ONSET ERROR FROM A BARRIER ERROR: THE FIXED PREFACTOR

Setting and premises

Spatial ALD of alumina, water exposure t = 10 ms. Half-reaction:

Al–CH₃ + H₂O → Al–OH + CH₄

- Every surface methyl has a water molecule in position to react throughout the exposure.
- Removal is irreversible and first order, with one rate constant Γ for all methyls.
- The temperature T is constant during the exposure.

The methyl fraction left after time t is then exp(−Γt). Define the onset as the temperature at which this equals a chosen residue f. With L = ln(1/f),

Γ(T) t = L.     (1)

Where the assumption enters

Write Γ = ν exp(−E/kT), with k the Boltzmann constant. Equation (1) becomes

E/(kT) = Λ,  Λ = ln(νt/L).     (2)

Assumption: ν does not depend on T. Then Λ stays fixed when E changes, T is proportional to E, and

dT = T dE/E.     (3)

Here dE is the error in the computed barrier, and dT is the resulting error in the predicted onset. Without the assumption, a shift in T changes ν, and so changes Λ.

Dropping it

Let ν = ν(T), and define its local exponent

n = d ln ν / d ln T.

Take the logarithm of (1):

ln ν(T) − E/(kT) = ln(L/t).

Differentiate at fixed t and L, with the function ν(T) unchanged by the barrier error:

n dT/T + E dT/(kT²) − dE/(kT) = 0.

Multiply by kT² and collect terms:

dT = T dE/(E + n kT) = (T dE/E) · 1/(1 + n/Λ).     (4)

Expand for small n/Λ:

dT ≈ (T dE/E)(1 − n/Λ).     (5)

The first relative correction is −n/Λ. For n > 0 it shrinks the shift: a higher barrier raises the onset, the higher onset raises ν, and the larger ν offsets part of the barrier increase.

A model for n

Use transition-state theory without recrossing or tunnelling:

Γ = (kT/h)(Q‡/Q) exp(−E/kT).

Q belongs to the reactant well. Q‡ belongs to the saddle, with the reaction coordinate removed. Each is counted from its own lowest level, so E includes the zero-point energies.

Model: the well has one harmonic mode of quantum ħω that becomes the reaction coordinate. All other modes are the same in the well and at the saddle, so their factors cancel. The remaining mode gives

Q = 1 + e^(−x) + e^(−2x) + … = 1/(1 − e^(−x)),  x = ħω/(kT).

Hence

ν(T) = (kT/h)(1 − e^(−x)).     (6)

Since d ln x/d ln T = −1,

n = 1 − x/(eˣ − 1).     (7)

For x > 0, eˣ − 1 > x, so 0 < n < 1. The two limits are:

- x → 0: ν → ω/2π and n → 0. The classical mode restores the fixed prefactor.
- x → ∞: ν → kT/h and n → 1. The mode is frozen in its ground level.

Size at 10 ms

Assumed model parameters: E = 0.9 eV, ħω = 100 meV, f = 0.01, and a barrier error of magnitude 0.1 eV. The frequencies carry no error.

Solving (1) with (6) gives:

- onset T = 442 K
- prefactor at onset ν = 8.54 × 10¹² s⁻¹
- Λ = 23.6
- x = 2.63 and n = 0.795

The first correction is −n/Λ = −3.36 %.

For a fair comparison, the fixed-prefactor model takes its constant ν equal to ν(T) at this onset. Both models then start from the same temperature, and they differ in how the onset moves.

Onset shift in K:

Barrier error | Fixed ν, eq. (3) | First correction, eq. (5) | Full solution of (1) with (6)
+0.1 eV | 49.08 | 47.43 | 47.44
−0.1 eV | -49.08 | -47.43 | -47.53

For the positive error, fixing ν overstates the full shift by 1.64 K.

Bound within the model

From (4), the fractional reduction of the differential shift is

1 − 1/(1 + n/Λ) = n/(Λ + n).

This increases with n, and n < 1, so it is below 1/(Λ + 1). At the Λ found here the bound is 4.06 %. At that Λ, no choice of ħω in (6) can give a larger reduction.

The reduction rises from zero for a classical mode and levels off at the bound as the mode freezes; at the onset found here, x = 2.63, it is 3.25 %. The curve shows n/(Λ + n), with n from (7), against x = ħω/(kT) at fixed Λ = 23.6.

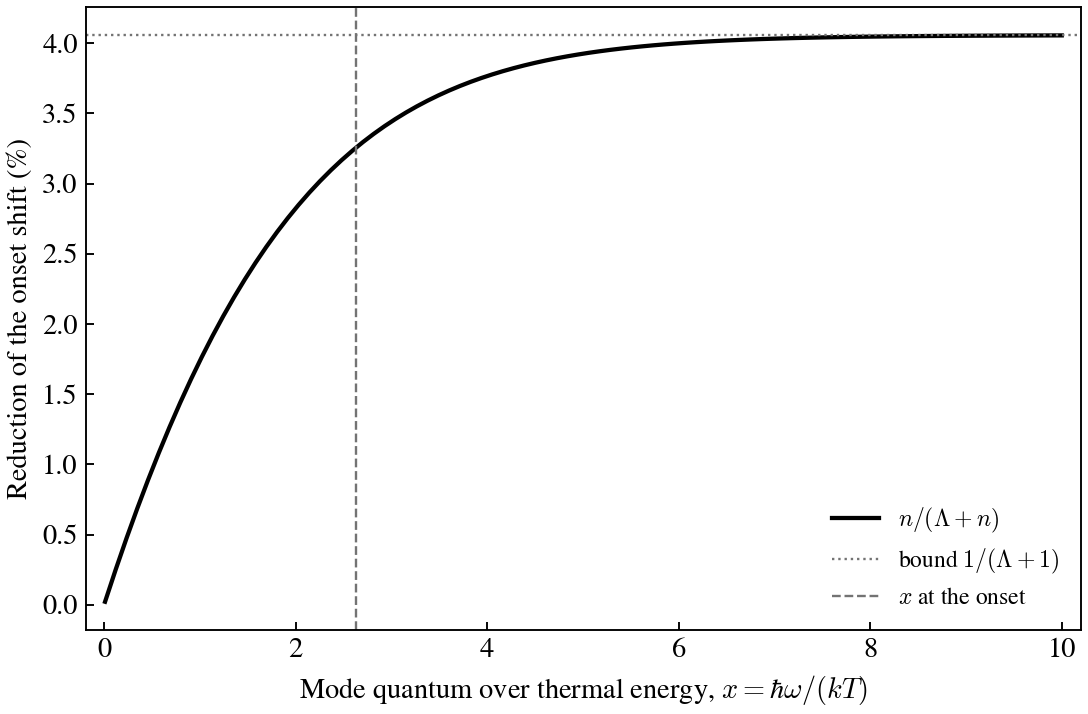

Result

With a temperature-dependent prefactor, replace E in the denominator of (3) by E + n kT. In this model of methyl removal, that lowers the predicted onset error per unit barrier error by 3.25 %.